Full configuration interaction distributes $N$ electrons of each spin over $n$ orbitals in every possible way. Two standard algorithms apply the Hamiltonian to such a wavefunction. Per configuration, Knowles and Handy's needs $W_{KH}=M^2+M$ multiply-adds, with $M=n(n+1)/2$ orbital pairs. Olsen's visits only the replacements that the occupations allow:

$$W_O=N(n-N+1)\,[1+N(n-N)]+2S,$$

$$S=1+N(n-N)+\binom N2\binom{n-N}2 .$$

For many orbitals the ratio $W_{KH}/W_O$ approaches $n^2/[2N(3N-1)]$. How many is "many"?

**Derivation.** Keep one order beyond the leading term, at fixed $N$:

$$W_{KH}=\frac{n^4}{4}\Big(1+\frac2n+\dots\Big),$$

$$W_O=\frac{N(3N-1)}{2}\,n^2\Big(1-\frac{6N^2-3N-7}{(3N-1)\,n}+\dots\Big).$$

The leading factors give the estimate. The corrections give the fraction by which it lies below the full ratio:

$$\delta\approx\frac{c(N)}{n},\qquad c(N)=\frac{3(N-1)(2N+3)}{3N-1}.$$

For large $N$, $c$ grows as $2N$, so $\delta$ is roughly the number of electrons per orbital. Lines of equal error should then run parallel to the half-filling line. Near $N=1$ the factor $N-1$ makes $c$ fall faster than $N$, so the lines should flatten towards the bottom.

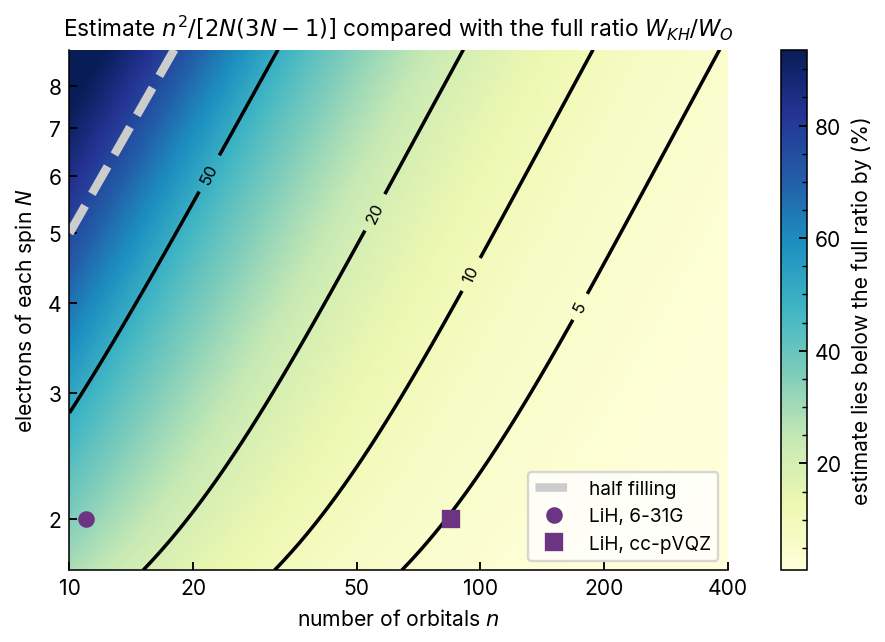

**Test.** The black contours, computed from the complete counts, have both features: parallel to the grey dashes at the top, flatter below.

The positions can be checked too. For $N=2$, $c=4.2$, so a 5% error is predicted at $n=84$. The purple square, lithium hydride in a basis of 85 orbitals, shows which contour actually passes there.

Now take $N=4$, where $c=9$, and ask for a 50% error. The prediction is $n=18$. Follow the contour labelled 50 down to $N=4$ and read its position: it lies several orbitals to the left. Here the neglected higher orders matter, and the first-order result overstates the error.

**Range.** To keep the estimate within 10% of the full ratio, take $n\gtrsim10\,c(N)$: about 42 orbitals for $N=2$, 90 for $N=4$ and 174 for $N=8$. For 5%, double these numbers.

The purple circle, the same molecule with 11 orbitals, is well outside this range. Its estimate is $121/20=6.05$. Match the colour around the circle to the bar, call that fraction $\delta$, and $6.05/(1-\delta)$ brings the ratio up to about 9.

These are operation counts that assume no integral vanishes by symmetry. They do not give the ratio of running times, which also depends on how fast each algorithm's multiply-adds run.